Dear colleague,

When your beam enters a harmonic planar channel uniformly and parallel to the planes, its flux, averaged over the phase of the transverse oscillation, gathers into a logarithmic peak at the midplane and falls to zero at the planes. I derive this profile for you in a chain of problems, the last of which applies it to 1~MeV helium between the (110) planes of a model of GaAs.

My premises are these. Two neighbouring atomic planes lie at $x=\pm L$, so that their spacing is $d=2L$ and $x$ is measured from the midplane. The depth $z$ is measured from the entrance surface along the planes. An ion of mass $M$ and incident kinetic energy $E$ moves classically and nonrelativistically in the static continuum potential
\begin{equation}\label{eq:U}
U(x)=U_0\,\frac{x^2}{L^2},\qquad |x|\le L,
\end{equation}
which repeats from channel to channel. The ion loses no energy and is not scattered by electrons or by individual atoms. I take $U_0\ll E$ and a small angle $\psi\ge0$ between the beam and the planes, and I work to leading order in both, so that every ion advances in $z$ with the same speed $v=\sqrt{2E/M}$. The entry point $x_0$ is uniformly distributed over $-L<x_0<L$.

By the relative flux I mean the number of ions that cross a unit area normal to $z$ at the position $x$, divided by the incident fluence. If $P(x)\,dx$ is the probability of finding an ion in $dx$, the relative flux is $2LP(x)$. It equals 1 at the surface, where $P=1/(2L)$.

\section*{Problem 1. The trajectory}

Find the path of an ion that enters at $x_0$ with the angle $\psi$, and the condition under which it stays between the two planes.

\textbf{Solution.} With $z=vt'$, where $t'$ is the time since entry, Newton's law reads $Mv^2x''=-dU/dx$, the primes on $x$ denoting derivatives with respect to $z$. Since $Mv^2=2E$, Eq.~\eqref{eq:U} gives
\begin{equation}\label{eq:motion}
x''+k^2x=0,\qquad k=\frac{\psi_c}{L},\qquad \psi_c=\sqrt{\frac{U_0}{E}}.
\end{equation}
The solution with $x(0)=x_0$ and $x'(0)=\psi$ is
\begin{equation}\label{eq:path}
x(z)=x_0\cos kz+s\sin kz,\qquad s=L\,\frac{\psi}{\psi_c}.
\end{equation}
Its amplitude $A$ and its wavelength $\lambda$ are
\begin{equation}\label{eq:amp}
A=\sqrt{x_0^2+s^2},\qquad \lambda=\frac{2\pi}{k}=2\pi L\sqrt{\frac{E}{U_0}}.
\end{equation}
The transverse energy $Ex'^2+U(x)$ has the constant value $U_0A^2/L^2$. The ion stays between the planes, and I call it bound, if this energy is below $U_0$, that is, if $A<L$. For $\psi\ge\psi_c$ we have $s\ge L$ and no ion is bound, so $\psi_c$ is the critical angle of the channel. For parallel entry $s=0$ and $A=|x_0|$, so every ion is bound. In Problems 2 to 7 the entry is parallel.

\section*{Problem 2. The flux at a fixed depth}

Find the relative flux $J(x,z)$ at the depth $z$, and decide whether it approaches a limit as $z$ grows.

\textbf{Solution.} The map $x=x_0\cos kz$ is linear in $x_0$. It compresses the uniformly filled interval of half-width $L$ into a uniformly filled interval of half-width $L|\cos kz|$. The number of ions is conserved, so
\begin{equation}\label{eq:J}
J(x,z)=
\begin{cases}
1/|\cos kz|, & |x|<L|\cos kz|,\\
0, & |x|>L|\cos kz|.
\end{cases}
\end{equation}
At $z=\lambda/4,\ 3\lambda/4,\dots$ all ions pass through the midplane together, and at $z=\lambda/2,\ \lambda,\dots$ the flux is uniform again. The pattern repeats with the period $\lambda/2$ and has no limit at large depth, because $\lambda$ in Eq.~\eqref{eq:amp} is independent of the amplitude and the ions keep in step.

Phase mixing is therefore a further premise, which the harmonic motion does not supply by itself. I define it as an average over the phase $\theta=kz$, taken uniformly over a period and independently of $x_0$. You realise this average when you collect a signal with equal weight from all depths within a whole number of wavelengths. I write $F(x)$ for the relative flux so averaged.

\section*{Problem 3. One ion, averaged over its phase}

Find the probability density $p(x|A)$ for the position of an ion of amplitude $A$ whose phase is uniformly distributed.

\textbf{Solution.} A shift of the phase does not change a uniform distribution over a period, so we may write $x=A\cos\theta$. The probability of an interval $d\theta$ is $d\theta/(2\pi)$. Each position with $|x|<A$ is passed twice in a period, both times with $|dx/d\theta|=\sqrt{A^2-x^2}$. Adding the two passages gives
\begin{equation}\label{eq:p}
p(x|A)=\frac{1}{\pi\sqrt{A^2-x^2}},\qquad |x|<A,
\end{equation}
and $p=0$ for $|x|>A$. The antiderivative is $\pi^{-1}\arcsin(x/A)$, so the density integrates to 1. The mean of $x^2$ is $A^2$ times the mean of $\cos^2\theta$, which is $A^2/2$. The density of a single ion is smallest at the midplane and diverges at the turning points, where the transverse velocity vanishes.

\section*{Problem 4. The phase-mixed profile}

Sum Eq.~\eqref{eq:p} over the entry points to find $F(x)$. Then obtain the same function from Eq.~\eqref{eq:J}.

\textbf{Solution.} The entry points $x_0$ and $-x_0$ give the same amplitude, so $A$ is uniformly distributed between 0 and $L$ with the density $1/L$. An ion reaches $x$ if its amplitude exceeds $|x|$. Hence
\begin{equation}\label{eq:sum}
F(x)=2L\int_{|x|}^{L}\frac{dA}{L}\,p(x|A)=\frac{2}{\pi}\int_{|x|}^{L}\frac{dA}{\sqrt{A^2-x^2}}.
\end{equation}
The substitution $A=|x|\cosh\eta$ turns the last integrand, together with $dA$, into $d\eta$, and $\eta$ runs from 0 to $\operatorname{arccosh}(L/|x|)$. The result is
\begin{equation}\label{eq:F}
F(x)=\frac{2}{\pi}\operatorname{arccosh}\frac{L}{|x|},\qquad 0<|x|\le L.
\end{equation}

For the second route we sum over the ions first and average over the phase afterwards. The flux in Eq.~\eqref{eq:J} depends on the phase through $|\cos\theta|$, which runs through the same values in each quarter period, so the average over $0<\theta<\pi/2$ suffices. In that quarter the point $x$ lies inside the beam as long as $\theta<\theta_m$, where $\cos\theta_m=|x|/L$. Thus
\begin{equation}\label{eq:second}
F(x)=\frac{2}{\pi}\int_0^{\theta_m}\frac{d\theta}{\cos\theta}
=\frac{2}{\pi}\ln\frac{1+\sin\theta_m}{\cos\theta_m}
=\frac{2}{\pi}\ln\frac{L+\sqrt{L^2-x^2}}{|x|}.
\end{equation}
This is Eq.~\eqref{eq:F}, because $\operatorname{arccosh}y=\ln(y+\sqrt{y^2-1})$.

The energy, the mass and the barrier height have dropped out. Changing your beam energy changes the wavelength and the critical angle, and leaves the phase-mixed profile as it is.

\section*{Problem 5. The shape of the profile}

Find how $F$ behaves near the midplane and near a plane, and where it equals the incident flux.

\textbf{Solution.} Equation~\eqref{eq:second} can be split as
\begin{equation}\label{eq:log}
F(x)=\frac{2}{\pi}\ln\frac{2L}{|x|}+\frac{2}{\pi}\ln\frac{1+\sqrt{1-x^2/L^2}}{2}.
\end{equation}
The second term is bounded and tends to zero as $x\to0$. The first term diverges logarithmically, and in this limit each halving of $|x|$ adds $(2/\pi)\ln2=0.441$ to the flux. Equation~\eqref{eq:sum} shows how the peak arises from densities that are each smallest at the midplane: every ion crosses the midplane, an ion of amplitude $A$ has the density $1/(\pi A)$ there, and the integral of $dA/A$ diverges at small amplitudes.

Near a plane put $|x|=L-\delta$. The relation $\cosh\eta=1/(1-\delta/L)$ gives $\eta^2/2=\delta/L$ to leading order, so
\begin{equation}\label{eq:wall}
F\simeq\frac{2}{\pi}\sqrt{\frac{2\delta}{L}},\qquad \delta/L\to0.
\end{equation}

Between these limits $F$ decreases monotonically with $|x|$. It equals 1 where $\operatorname{arccosh}(L/|x|)=\pi/2$, at the distance
\begin{equation}\label{eq:cross}
x_1=\frac{L}{\cosh(\pi/2)}=0.399\,L
\end{equation}
from the midplane. The flux is enhanced for $|x|<x_1$ and depleted for $|x|>x_1$.

\section*{Problem 6. The mean flux and the yield of probe atoms}

Show that $F$ averages to 1 over the channel. Then find the yield from probe atoms spread uniformly within a distance $w<L$ of the midplane, and from probe atoms spread uniformly within the same distance of a plane. Take the probes to be so dilute that they leave the trajectories unchanged, and let each react at a rate proportional to the flux at its position.

\textbf{Solution.} The phase-averaged fraction of the ions in $|x|<w$ is $G(w)=L^{-1}\int_0^wF\,dx$. The derivative of $\operatorname{arccosh}(L/x)$ is $-L/(x\sqrt{L^2-x^2})$, and $x\operatorname{arccosh}(L/x)$ vanishes as $x\to0$ by Eq.~\eqref{eq:log}. Integration by parts therefore gives
\begin{equation}\label{eq:G}
G(w)=\frac{2}{\pi}\left[\frac{w}{L}\operatorname{arccosh}\frac{L}{w}+\arcsin\frac{w}{L}\right].
\end{equation}
At $w=L$ the first term in the bracket is zero and the second is $\pi/2$, so
\begin{equation}\label{eq:norm}
\frac{1}{2L}\int_{-L}^{L}F(x)\,dx=G(L)=1.
\end{equation}
The divergence is integrable, and the excess in the middle balances the deficit near the planes. The enhanced region $|x|<x_1$ holds the fraction $G(x_1)=0.660$ of the ions. The mean of $x^2$ is the mean of $A^2/2$, which is $L^2/6$, half of its value $L^2/3$ at the surface.

I normalise a yield to that of the same atoms in a uniform beam of the same fluence. It is then the mean of $F$ over the positions of the atoms, and for the two distributions
\begin{equation}\label{eq:Y}
Y_{\mathrm{mid}}=\frac{L}{w}\,G(w),\qquad
Y_{\mathrm{pl}}=\frac{L}{w}\,\bigl[1-G(L-w)\bigr].
\end{equation}
Both are finite for every $w>0$. Since $F$ decreases with $|x|$ and averages to 1, they satisfy $Y_{\mathrm{mid}}>1>Y_{\mathrm{pl}}$, so the yield tells you which of the two positions the probes occupy.

\section*{Problem 7. A layer of finite thickness}

Suppose that you collect the signal with equal weight from the layer $0<z<t$. Bound the difference between $F(x)$ and the flux $F_t(x)=t^{-1}\int_0^tJ(x,z)\,dz$ averaged over this layer.

\textbf{Solution.} Cut the layer, starting at the surface, into slices of thickness $\ell=\lambda/4$, and let $n$ be the whole part of $t/\ell$. By the argument leading to Eq.~\eqref{eq:second}, each complete slice contributes $\ell F(x)$ to the integral. Because $J$ is nonnegative, the remaining part of a slice contributes between zero and $\ell F(x)$. Hence, for $x\ne0$,
\begin{equation}\label{eq:bound}
\frac{n\ell}{t}\,F\le F_t\le\frac{(n+1)\ell}{t}\,F,
\qquad |F_t-F|\le\frac{\lambda}{4t}\,F.
\end{equation}
The second inequality follows from the first because $t$ lies between $n\ell$ and $(n+1)\ell$. When $t$ is a whole multiple of $\lambda/4$ there is no remainder, and $F_t=F$. Integrating over the positions of the probes carries the same bounds over to both yields in Eq.~\eqref{eq:Y}.

For a thin layer at a single depth you need Eq.~\eqref{eq:J} instead. The midplane probes see the flux $1/|\cos kz|$ while the beam is wider than their strip, and they intercept the whole beam when it is narrower. Their yield is thus the smaller of $1/|\cos kz|$ and $L/w$, and it oscillates with depth between 1 and $L/w$.

\section*{Problem 8. A tilted beam}

Find the phase-mixed flux $F_\psi(x)$ of the bound ions for $0<\psi<\psi_c$, still normalised to the full incident fluence. The ions with $A>L$ cross the planes and are not counted in $F_\psi$.

\textbf{Solution.} By Eq.~\eqref{eq:amp} an ion is bound if $|x_0|<x_m=\sqrt{L^2-s^2}$. The bound fraction is
\begin{equation}\label{eq:fb}
f_b=\frac{x_m}{L}=\sqrt{1-\frac{\psi^2}{\psi_c^2}}.
\end{equation}
Each bound ion has the density \eqref{eq:p} with $A^2=x_0^2+s^2$. Summing over both signs of $x_0$ gives
\begin{equation}\label{eq:tiltint}
F_\psi(x)=\frac{2}{\pi}\int_{x_l}^{x_m}\frac{dx_0}{\sqrt{x_0^2+s^2-x^2}}.
\end{equation}
The lower limit is $x_l=0$ for $|x|<s$, where every bound ion reaches $x$, and $x_l=\sqrt{x^2-s^2}$ for $|x|>s$. An antiderivative of the integrand is $\ln\bigl(x_0+\sqrt{x_0^2+s^2-x^2}\bigr)$, and at the lower limit the argument of this logarithm is $\sqrt{|x^2-s^2|}$ in both cases. Therefore
\begin{equation}\label{eq:tilt}
F_\psi(x)=\frac{2}{\pi}\ln\frac{\sqrt{L^2-s^2}+\sqrt{L^2-x^2}}{\sqrt{|x^2-s^2|}}.
\end{equation}
This reduces to Eq.~\eqref{eq:second} at $s=0$. Its mean over the channel is $f_b$, since each bound ion contributes a density that integrates to 1. The tilt splits the central peak into two logarithmic peaks at $x=\pm s$ and leaves a finite flux at the midplane,
\begin{equation}\label{eq:mid}
F_\psi(0)=\frac{2}{\pi}\operatorname{arccosh}\frac{\psi_c}{\psi}.
\end{equation}
Your angular scan of the bound flux at the midplane thus traces the same function as the spatial profile at parallel entry, with $\psi/\psi_c$ in place of $|x|/L$. By Eq.~\eqref{eq:cross} it falls to 1 at $\psi_1=\psi_c/\cosh(\pi/2)$.

\section*{Problem 9. A harmonic channel for zinc blende (110)}

Find $L$ for the (110) planes of a zinc blende crystal with the cubic cell edge $a$. Fix $U_0$ from the model pair potential
\begin{equation}\label{eq:pair}
\varphi(r)=\frac{Z_1Ze^2}{4\pi\varepsilon_0}\left(\frac1r-\frac{1}{\sqrt{r^2+b^2}}\right),
\end{equation}
written in SI units, where $Z_1$ and $Z$ are the atomic numbers of the ion and the target atom, $e$ is the elementary charge, and $b$ is a screening length common to both species.

\textbf{Solution.} In units of $a$, one species occupies the positions $(r_1,r_2,r_3)=(0,0,0)$, $(\frac12,\frac12,0)$, $(\frac12,0,\frac12)$ and $(0,\frac12,\frac12)$ of each cell, and the other occupies the same positions displaced by $(\frac14,\frac14,\frac14)$. The coordinate normal to the (110) planes is $a(r_1+r_2)/\sqrt2$. For each species, $r_1+r_2$ is a whole number at two of the four positions and half an odd number at the other two. The planes are therefore equally spaced, and each holds both species in equal numbers. With eight atoms in a cell, the spacing and the number of atoms per unit area of a plane are
\begin{equation}\label{eq:geom}
d=2L=\frac{a}{2\sqrt2},\qquad N_p=\frac{8d}{a^3}=\frac{2\sqrt2}{a^2}.
\end{equation}

Since $\varphi$ is linear in $Z$, a plane acts with the mean $Z_2$ of the two atomic numbers. Spreading its atoms uniformly and integrating over rings of radius $\rho$ gives, at the distance $y\ge0$ from the plane,
\begin{equation}\label{eq:V}
V(y)=2\pi N_p\int_0^\infty\varphi\bigl(\sqrt{\rho^2+y^2}\bigr)\,\rho\,d\rho
=K\left(\sqrt{y^2+b^2}-y\right),
\end{equation}
with $K=N_pZ_1Z_2e^2/(2\varepsilon_0)$. Here I used the antiderivative $\sqrt{\rho^2+y^2}-\sqrt{\rho^2+y^2+b^2}$, which vanishes at infinity.

I keep the two planes that bound the channel, whose potentials add to $V(L-x)+V(L+x)$, and I define $U_0$ as the rise of this sum from the midplane to a plane:
\begin{equation}\label{eq:U0}
U_0=V(0)+V(2L)-2V(L)=K\left(b+\sqrt{4L^2+b^2}-2\sqrt{L^2+b^2}\right).
\end{equation}
The model channel is the parabola \eqref{eq:U} with this height, and the ions move in that parabola.

\section*{Problem 10. Helium in a model of GaAs (110)}

Take helium with $Z_1=2$, $M=4.0026$~amu and $E=1$~MeV. Represent GaAs by the crystal of Problem 9 with the atomic numbers 31 and 33, an assumed cell edge $a=0.56$~nm and an assumed screening length $b=0.025$~nm. For the probes take an assumed half-width $w=0.01$~nm. Find the scales of the motion, the flux profile and the yields. Find also the effects of a layer thickness $t=100$~nm and, separately, of a tilt of $0.1^\circ$. All the results belong to this model with its assumed parameters.

\textbf{Solution.} Equation~\eqref{eq:geom} gives $L=99.0$~pm and $N_p=9.02$~nm$^{-2}$. With $Z_2=32$ we have $K=5.22$~keV/nm, and Eq.~\eqref{eq:U0} gives $U_0=106$~eV. The ratios $U_0/E=1.06 \times 10^{-4}$ and $v/c=0.0232$, with $c$ the speed of light, are small, as the premises require. The barrier is $223$ times the quantum $\hbar kv$ of the transverse oscillation.

From Eqs.~\eqref{eq:motion} and \eqref{eq:amp}, the critical angle is $\psi_c=0.591^\circ$ and the wavelength is $\lambda=60.3$~nm. A parallel beam first focuses on the midplane at the depth $\lambda/4=15.1$~nm. Averaged from the surface to this depth, or to any whole multiple of it, the flux is given by Eq.~\eqref{eq:F} and has the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$|x|/L$ & $|x|$ (pm) & $F$\\
\hline
$0.01$ & $0.990$ & $3.37$\\
$0.1$ & $9.90$ & $1.91$\\
$0.25$ & $24.7$ & $1.31$\\
$0.5$ & $49.5$ & $0.838$\\
$0.75$ & $74.2$ & $0.506$\\
$0.95$ & $94.0$ & $0.206$\\
\hline
\end{tabular}
\end{center}

The flux exceeds the incident flux within $x_1=39.5$~pm of the midplane. By Eqs.~\eqref{eq:G} and \eqref{eq:Y}, the strip $|x|<w$ takes up 10.1\% of the channel and carries 25.6\% of the ions, so that $Y_{\mathrm{mid}}=2.54$. Probes within $w$ of a plane give $Y_{\mathrm{pl}}=0.196$, which is smaller by a factor of $13.0$.

At a single depth the yield of the midplane probes lies between 1 and $L/w=9.90$. The layer of thickness 100~nm contains $n=6$ complete quarter wavelengths, so Eq.~\eqref{eq:bound} confines their yield averaged over the layer to the range from $2.30$ to $2.68$.

A tilt of $0.1^\circ$ leaves the fraction $f_b=0.986$ of the ions bound, by Eq.~\eqref{eq:fb}. It moves the flux peaks to $x=\pm16.8$~pm and, by Eq.~\eqref{eq:mid}, lowers the bound flux at the midplane to $1.57$. For the phase-mixed flux of bound helium at the midplane of this model channel to exceed the incident flux, you must align the beam with the (110) planes to better than $\psi_1=0.235^\circ$.

The phase-mixed relative flux of the bound ions, Eq.~\eqref{eq:tilt}, is plotted against $|x|/L$ for parallel entry and for the tilts $0.1^\circ$ and $\psi_1$, with $\psi_c=0.591^\circ$ held fixed. At parallel entry it falls from its peak at the midplane through the incident flux at $x_1$ to zero at the plane. As you tilt the beam, the logarithmic peak, drawn only to a finite height, moves out to $|x|=s$, and at $\psi_1$ it stands at $x_1$ while the flux at the midplane has dropped to 1.

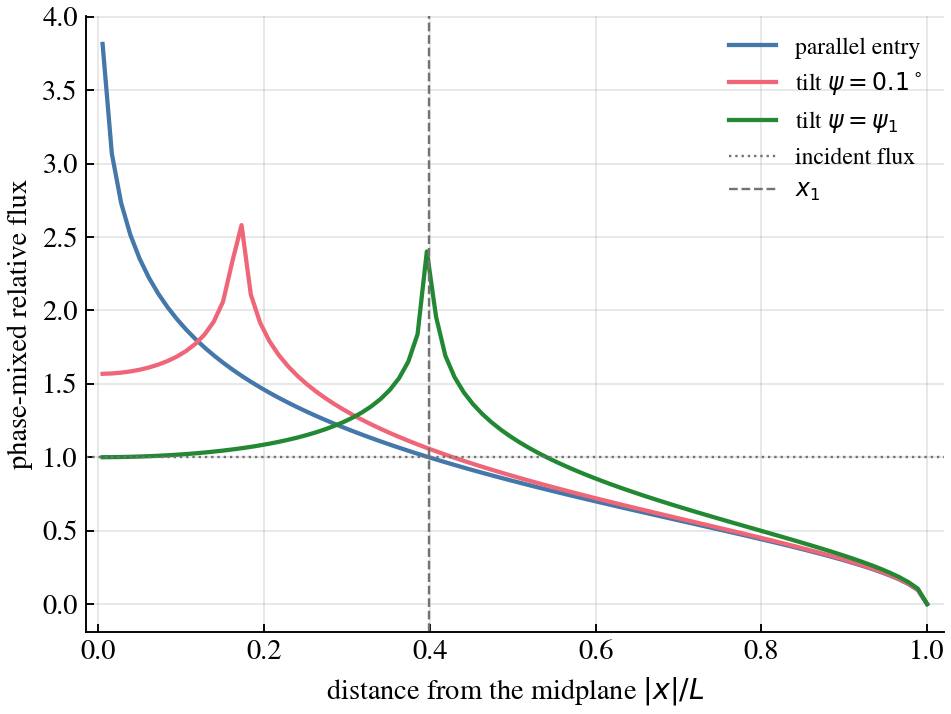

